# Substitutional carbon in a coherent Si:C:P layer from its perpendicular lattice spacing

## Problem and premises

A phosphorus-doped Si:C layer lies on a thick, unstrained Si(001) substrate of cube edge $a_s$. A fraction $c_C$ of the layer's lattice sites holds carbon and a fraction $c_P$ holds phosphorus. Solve a spring model with two sites per cell for the perpendicular lattice parameter, compare the solution with cubic elasticity, and find $c_C$ from the 004 diffraction peaks of layer and substrate.

**Conventions.** The axes $x,y,z$ are the cube axes, with $z$ along the growth direction. The layer has the in-plane lattice parameter $a_\parallel$ and the perpendicular parameter $a_\perp$. Freed from the substrate, it has the cube edge $a_{\mathrm{rel}}$. All three are referred to the substrate:

$$\varepsilon_\parallel=\frac{a_\parallel-a_s}{a_s},\qquad \varepsilon_\perp=\frac{a_\perp-a_s}{a_s},\qquad f=\frac{a_{\mathrm{rel}}-a_s}{a_s}.$$

A layer whose relaxed cell is smaller than that of the substrate has a misfit $f<0$. Tensile stress is positive.

**Premises.**

1. The layer is coherent, $a_\parallel=a_s$, and its surface is free, $\sigma_{zz}=0$. Its mean strain is uniform and diagonal in the cube axes.
2. Harmonic springs act on the bond lengths and on the cosines of the bond angles. Their stiffnesses are the same for all species. Changes of lengths and cosines are taken to first order in the displacements.
3. The natural angles are tetrahedral. A bond $b$ between species A and B has the natural length $d(1+s_b)$, where $d=\sqrt3\,a_s/4$ and $s_b=(\beta_A+\beta_B)/2$. The size parameter $\beta$ of silicon is zero. Those of the dopants are assumed model parameters: $\beta_C$ = −0.4 and $\beta_P$ = −0.04.
4. Atoms that are not on lattice sites exert no force on the lattice.
5. The peaks obey Bragg's law without refraction, and the (001) planes of layer and substrate are parallel.

**Data.** The readings and the compositions are made up for the exercise. The elastic constants are compiled values for silicon (Oses 2018).

| Quantity | Value |
|---|---|
| X-ray wavelength $\lambda$ | 0.154 nm |
| Substrate 004 Bragg angle $\theta_s$ | 34.55° |
| Layer peak shift $\Delta\theta=\theta_l-\theta_s$ | +0.45° |
| Substitutional phosphorus fraction $c_P$ | 2.0 % |
| Total carbon per lattice site, on and off sites | 1.8 % |
| $C_{11}$ | 165.64 GPa |
| $C_{12}$ | 63.94 GPa |

Because the size parameters are assumed and the layer is given the stiffness of silicon, the compositions found below are those of the model layer.

## Part 1. Energy of the two-site cell

*Find the energy of one primitive cell under a diagonal strain.*

A diamond lattice of $N$ sites has $2N$ bonds. Each atom belongs to four bonds and adds $\beta/2$ to the $s_b$ of each. The mean over all bonds is therefore

$$\bar s=\frac{1}{2N}\sum_{\text{atoms}}4\,\frac{\beta}{2}=\beta_Cc_C+\beta_Pc_P. \tag{1}$$

In this part every bond is given the mean natural length $d(1+\bar s)$, and the atoms follow the uniform strain. Part 3 removes both simplifications.

The primitive cell has two sites and the volume $\Omega=a_s^3/4$. It contains four bonds and twelve bond angles, six at each site. The bonds leave the first site along the unit vectors

$$\mathbf n_1=\frac{(1,1,1)}{\sqrt3},\quad \mathbf n_2=\frac{(1,-1,-1)}{\sqrt3},\quad \mathbf n_3=\frac{(-1,1,-1)}{\sqrt3},\quad \mathbf n_4=\frac{(-1,-1,1)}{\sqrt3},$$

and the second site along the opposite vectors. The four vectors sum to zero, and each pair encloses an angle $\varphi_{ij}$ with $\cos\varphi_{ij}=-1/3$. With a stretching stiffness $k>0$ and a bending stiffness $\kappa>0$, both in N/m, the energy is

$$U=\frac k2\sum_{\text{bonds}}(\delta\ell_b-d\,s_b)^2+\frac{\kappa d^2}{2}\sum_{\text{angles}}(\delta\cos\varphi)^2, \tag{2}$$

where $\delta\ell_b$ is the change of the bond length from $d$.

**Bonds.** Let $\bar\varepsilon=(\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz})/3$. Every component of every $\mathbf n_i$ has the square $1/3$, so all four bonds change by the same amount:

$$\delta\ell=d\,\mathbf n_i\cdot\varepsilon\,\mathbf n_i=d\,\bar\varepsilon .$$

**Angles.** The cosine is the scalar product of two bond vectors divided by their lengths. To first order,

$$\delta\cos\varphi_{ij}=2\,\mathbf n_i\cdot\varepsilon\,\mathbf n_j-2\bar\varepsilon\cos\varphi_{ij}.$$

For the pair (1,2) one has $\mathbf n_1\cdot\varepsilon\,\mathbf n_2=(2\varepsilon_{xx}-3\bar\varepsilon)/3$, and hence

$$\delta\cos\varphi_{12}=\tfrac43(\varepsilon_{xx}-\bar\varepsilon).$$

The pair (3,4) gives the same value. The pairs (1,3) and (2,4) give this expression with $\varepsilon_{yy}$, and the pairs (1,4) and (2,3) give it with $\varepsilon_{zz}$. The second site repeats the first, so each of the three values occurs four times in the cell. Equation (2) becomes

$$U=2kd^2(\bar\varepsilon-\bar s)^2+\frac{32}{9}\kappa d^2\sum_{\alpha=x,y,z}(\varepsilon_{\alpha\alpha}-\bar\varepsilon)^2. \tag{3}$$

The stretching springs thus resist a departure from the natural volume, and the bending springs resist a departure from cubic shape.

## Part 2. The relaxed and the coherent cell

*Minimise the energy with and without the substrate.*

**Relaxed cell.** Both terms of (3) are non-negative. They vanish together when all three strains equal $\bar s$. The free crystal is therefore cubic, with the misfit

$$f=\beta_Cc_C+\beta_Pc_P. \tag{4}$$

This is the linear lattice-parameter law, with additive contributions from carbon and phosphorus.

**Cell on the substrate.** Put $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_\parallel$ and $\varepsilon_{zz}=\varepsilon_\perp$. The sum in (3) is then $\tfrac23(\varepsilon_\perp-\varepsilon_\parallel)^2$, so

$$U=2kd^2\left(\frac{2\varepsilon_\parallel+\varepsilon_\perp}{3}-f\right)^2+\frac{64}{27}\kappa d^2(\varepsilon_\perp-\varepsilon_\parallel)^2 .$$

The free surface requires $\partial U/\partial\varepsilon_\perp=0$. After multiplication by $27/(4d^2)$ this condition reads

$$3k(2\varepsilon_\parallel+\varepsilon_\perp)-9kf+32\kappa(\varepsilon_\perp-\varepsilon_\parallel)=0 .$$

The coefficient of $\varepsilon_\perp$ is positive, so the solution is a minimum:

$$\varepsilon_\perp=Kf-(K-1)\,\varepsilon_\parallel,\qquad K=\frac{9k}{3k+32\kappa}. \tag{5}$$

For the coherent layer $\varepsilon_\parallel=0$, and

$$\varepsilon_\perp=K\,(\beta_Cc_C+\beta_Pc_P). \tag{6}$$

In the limit $\kappa\to0$ the factor is $K=3$: the bonds reach their natural length, and the whole change of volume takes place along $z$. For $\kappa>0$ the bending springs oppose this tetragonal distortion, and $K<3$. Each bond then differs from its natural length by $d(\varepsilon_\perp/3-f)=-(1-K/3)\,f d$, which is a stretch when $f<0$.

## Part 3. Dopants on individual sites

*Show that (6) survives when each bond has its own natural length and each atom finds its own equilibrium position.*

Take a periodic block of $N$ sites with any arrangement of dopants. Give atom $j$ the displacement $\varepsilon\,\mathbf r_j+\mathbf u_j$, where $\mathbf u_j$ has the period of the block. For the bond $b$ that runs from atom $j$ to atom $l$ along $\mathbf n_b$,

$$\delta\ell_b-d\,s_b=d(\bar\varepsilon-\bar s)+\big[\mathbf n_b\cdot(\mathbf u_l-\mathbf u_j)-d(s_b-\bar s)\big].$$

The square bracket sums to zero over the bonds. Each $\mathbf u_j$ multiplies the sum of the four bond vectors at its site, which vanishes, and the deviations $s_b-\bar s$ cancel by the definition of the mean. The stretching energy therefore has no cross term between the uniform part and the bracket.

Each change of a cosine is likewise a uniform part plus a part linear in the $\mathbf u_j$. The cross term in the bending energy has the form $-\sum_j\mathbf F_j\cdot\mathbf u_j$, where $\mathbf F_j$ is the force of the bending springs on atom $j$ in the uniformly strained lattice. Half turns about the $x$, $y$ and $z$ axes through any site leave the lattice, its identical bending springs and the diagonal strain unchanged. A vector unchanged by all three half turns is zero, so $\mathbf F_j=0$.

The energy of the block thus separates:

$$U_{\text{block}}=\frac N2\,U(\varepsilon)+U_{\text{loc}}(\mathbf u_1,\dots,\mathbf u_N). \tag{7}$$

Here $U(\varepsilon)$ is (3), and $U_{\text{loc}}$ does not contain the strain. Local relaxation lowers $U_{\text{loc}}$ without moving the minimum in $\varepsilon$. Equations (4) to (6) therefore hold for every arrangement of the dopants in the model.

**Check with four planes.** One cube edge spans four (001) atomic planes. Let each plane move rigidly along $z$, and let $\eta_m$ be the relative change of the gap between planes $m$ and $m+1$, with period four. A bond in gap $m$ changes by $d\eta_m/3$, and there are two such bonds per atom of a plane.

At an atom of plane $m$, the cosine between the two upward bonds changes by $8\eta_m/9$, and that between the two downward bonds by $8\eta_{m-1}/9$. Each of the four mixed cosines changes by $-2(\eta_m+\eta_{m-1})/9$. With $s_m$ the mean of $s_b$ in gap $m$, the energy of a column of four atoms is, up to a constant,

$$U_4=d^2\sum_{m=1}^{4}\left\{k\left(\frac{\eta_m}{3}-s_m\right)^2+\frac{8\kappa}{81}\left[8\eta_m^2+(\eta_m+\eta_{m-1})^2\right]\right\}.$$

Setting its derivatives to zero gives

$$(9k+80\kappa)\,\eta_m+8\kappa\,(\eta_{m-1}+\eta_{m+1})=27k\,s_m .$$

Put all the carbon in plane 1, at the site fraction $4c_C$, and all the phosphorus in plane 3, at $4c_P$. The two gaps beside plane 1 have $s_m=2\beta_Cc_C$ and a common change $\eta_C$. The two beside plane 3 have $s_m=2\beta_Pc_P$ and a common change $\eta_P$. Each gap has one neighbour of each kind, so the sum and the difference of the two distinct equations yield

$$\eta_{C,P}=Kf\pm\frac{27k}{9k+80\kappa}\,(\beta_Cc_C-\beta_Pc_P), \tag{8}$$

with the upper sign for $\eta_C$. The individual gaps depend on where the dopants sit. Their mean, which fixes the period $a_\perp$, is $Kf$, as (6) requires.

## Part 4. Comparison with cubic elasticity

*Derive the general relation and show that the model reproduces it.*

Consider any cubic layer that obeys Hooke's law with constants $C_{11}$ and $C_{12}$. Its elastic strains are measured from its own relaxed cell: $e_\parallel=(a_\parallel-a_{\mathrm{rel}})/a_{\mathrm{rel}}$ and $e_\perp=(a_\perp-a_{\mathrm{rel}})/a_{\mathrm{rel}}$. At a free (001) surface,

$$\sigma_{zz}=C_{11}e_\perp+2C_{12}e_\parallel=0 .$$

The common denominator cancels, so this condition is the same whether the strains are divided by $a_{\mathrm{rel}}$ or by $a_s$. With $a_\parallel=a_s$ it gives

$$a_\perp-a_{\mathrm{rel}}=\frac{2C_{12}}{C_{11}}\,(a_{\mathrm{rel}}-a_s).$$

Add $a_{\mathrm{rel}}-a_s$ to both sides and divide by $a_s$:

$$\boxed{\frac{a_\perp-a_s}{a_s}=\left(1+\frac{2C_{12}}{C_{11}}\right)\frac{a_{\mathrm{rel}}-a_s}{a_s}} \tag{9}$$

To find the elastic constants of the model, write the energy density of a cubic solid under diagonal strain, with $\bar e$ the mean of the three elastic strains:

$$w=\frac32(C_{11}+2C_{12})\,\bar e^{\,2}+\frac12(C_{11}-C_{12})\sum_\alpha(e_{\alpha\alpha}-\bar e)^2 .$$

In the model the reference length is $a_s$, so $e_{\alpha\alpha}=\varepsilon_{\alpha\alpha}-f$ and $w=U/\Omega$, with $d^2/\Omega=3/(4a_s)$. Comparison with (3), term by term, gives

$$C_{11}+2C_{12}=\frac{k}{a_s},\qquad C_{11}-C_{12}=\frac{16\kappa}{3a_s}. \tag{10}$$

Solving for the two constants,

$$C_{11}=\frac{3k+32\kappa}{9a_s},\qquad C_{12}=\frac{3k-16\kappa}{9a_s},\qquad 1+\frac{2C_{12}}{C_{11}}=\frac{9k}{3k+32\kappa}=K .$$

The model result (6) is therefore the general relation (9), for every positive $k$ and $\kappa$.

The two derivations differ in their premises. Equation (9) needs cubic symmetry, Hooke's law with the layer's own constants, coherence and a free (001) surface. It does not relate $a_{\mathrm{rel}}$ to composition, so the linear law must be added as a further premise. In the spring model, equal stiffnesses and additive natural lengths yield both the linear law and a factor $K$ that is independent of composition.

The in-plane stress follows from the same energy. Since $\varepsilon_\parallel$ stands for two equal strain components, at $\varepsilon_\parallel=0$ and $\varepsilon_\perp=Kf$

$$\sigma_\parallel=\frac{1}{2\Omega}\frac{\partial U}{\partial\varepsilon_\parallel}=-\frac{16\kappa}{3a_s}\,Kf=-(C_{11}-C_{12})\,\varepsilon_\perp . \tag{11}$$

A layer with $f<0$ is under tension.

## Part 5. The carbon fraction

*Evaluate the diffraction data and subtract the phosphorus contraction.*

The 004 reflection belongs to the spacing $a_\perp/4$, so Bragg's law reads $a_\perp\sin\theta_l=2\lambda$ for the layer and $a_s\sin\theta_s=2\lambda$ for the substrate. Their ratio gives

$$\varepsilon_\perp=\frac{\sin\theta_s}{\sin\theta_l}-1 . \tag{12}$$

A layer peak at a higher angle than the substrate peak means $\varepsilon_\perp<0$. Inserting (12) in (6) and solving for the carbon fraction,

$$\boxed{c_C=\frac{1}{\beta_C}\left[\frac{C_{11}}{C_{11}+2C_{12}}\left(\frac{\sin\theta_s}{\sin\theta_l}-1\right)-\beta_Pc_P\right]} \tag{13}$$

**Step 1: the host.** The substrate reading gives $a_s$ = 0.5431 nm and $d$ = 0.2352 nm. From (10), $k$ = 159.4 N/m and $\kappa$ = 10.36 N/m. These springs give $K$ = 1.772 in (5), equal to $1+2C_{12}/C_{11}$ = 1.772.

**Step 2: the perpendicular spacing.** The layer peak lies at $\theta_l$ = 35.00°. Hence $a_\perp$ = 0.5370 nm and $\varepsilon_\perp$ = −1.125 %.

**Step 3: the relaxed misfit.** Division by $K$ gives $f$ = −0.635 % and $a_{\mathrm{rel}}$ = 0.5396 nm. The order is $a_\perp<a_{\mathrm{rel}}<a_s$: the layer is stretched in the plane and contracts along $z$. By (11) its stress is 1.14 GPa.

**Step 4: the phosphorus subtraction.** Phosphorus contributes $\beta_Pc_P$ = −0.0800 % to the misfit. The remainder, due to carbon, is −0.555 %.

**Step 5: the answer.** Division by $\beta_C$ gives

**$c_C$ = 1.39 %.**

With eight sites per cube, this is $8c_C/a_s^3$ = 6.93 × 10²⁰ cm⁻³. It amounts to 77 % of the total carbon. By premise 4, the rest does not shift the peak.

For this composition the four-plane arrangement (8) has $\eta_C$ = −2.03 % and $\eta_P$ = −0.222 %. Their mean is −1.125 %, the value of $\varepsilon_\perp$ from Step 2.

**Subtraction with a reference layer.** A coherent, carbon-free layer with the same $c_P$ has $\varepsilon_\perp=K\beta_Pc_P$. Its peak lies at an angle $\theta_P$ that is 0.0560° above $\theta_s$. Writing (6) and (12) for both layers and subtracting,

$$c_C=\frac{\sin\theta_s}{K\beta_C}\left(\frac{1}{\sin\theta_l}-\frac{1}{\sin\theta_P}\right). \tag{14}$$

Neither $\beta_P$ nor $c_P$ appears in (14). The contractions are additive in $1/\sin\theta$, which is proportional to the spacing.

## Part 6. What the result depends on

*Find the effect of omitting each step, and of a loss of coherence.*

With $\Delta\theta$ in radians, the expansion of (12) is

$$\varepsilon_\perp=-\Delta\theta\cot\theta_s+\left(\cot^2\theta_s+\tfrac12\right)\Delta\theta^2+\dots$$

The last row of the table keeps its first term. The other rows use (12) in full.

| Evaluation | Expression for $c_C$ | Result (%) |
|---|---|---|
| Equation (13) | $(\varepsilon_\perp/K-\beta_Pc_P)/\beta_C$ | 1.39 |
| Phosphorus omitted | $\varepsilon_\perp/(K\beta_C)$ | 1.59 |
| $a_\perp$ taken for $a_{\mathrm{rel}}$ | $(\varepsilon_\perp-\beta_Pc_P)/\beta_C$ | 2.61 |
| Phosphorus subtracted from $\varepsilon_\perp$ without its factor $K$ | $(\varepsilon_\perp-\beta_Pc_P)/(K\beta_C)$ | 1.47 |
| Bragg's law linearised | $-(\Delta\theta\cot\theta_s/K+\beta_Pc_P)/\beta_C$ | 1.41 |

For these data all four shortcuts overestimate the carbon fraction. Taking $a_\perp$ for $a_{\mathrm{rel}}$ causes the largest error, and linearising Bragg's law the smallest.

One curve rises more steeply than that of (13) by the factor $K$ = 1.772: it takes $a_\perp$ for $a_{\mathrm{rel}}$, and its error grows with the peak shift. The plot shows the five expressions of the table against $\Delta\theta$ at fixed $\theta_s$ = 34.55° and $c_P$ = 2.0 %, with the given shift marked. The two mistakes with phosphorus only raise the curve, by a constant 0.20 percentage points when it is omitted and 0.087 when its factor $K$ is dropped, while the linearised Bragg law stays close to (13) over the whole range.

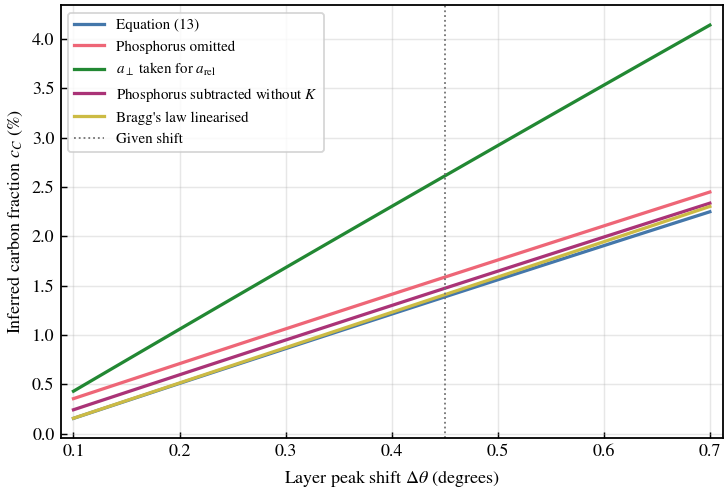

**Phosphorus must be known separately.** By (6), all compositions with the same $\beta_Cc_C+\beta_Pc_P$ give the same peak position. One shift therefore fixes one combination of the two fractions. By (13), an error $\delta c_P$ in the phosphorus fraction produces the error

$$\delta c_C=-\frac{\beta_P}{\beta_C}\,\delta c_P ,$$

where $\beta_P/\beta_C$ = 0.10 in the model. Omitting the phosphorus altogether adds 0.20 percentage points to the inferred carbon fraction.

**Coherence must be known separately.** Suppose that, in place of $a_\parallel=a_s$, the layer has relaxed by a fraction $\rho$ of its misfit, so that $\varepsilon_\parallel=\rho f$. Equation (5) then gives

$$f=\frac{\varepsilon_\perp}{K-(K-1)\rho}.$$

For $\rho$ = 0.2, the same peak shift corresponds to $c_C$ = 1.54 %. Treating that layer as coherent would return 1.39 % and so underestimate its carbon. If $a_\parallel$ is measured as well, (4) and (5) determine the carbon fraction without the premise of coherence:

$$c_C=\frac{1}{\beta_C}\left[\frac{C_{11}\,\varepsilon_\perp+2C_{12}\,\varepsilon_\parallel}{C_{11}+2C_{12}}-\beta_Pc_P\right].$$

For $\varepsilon_\parallel=0$ this reduces to (13).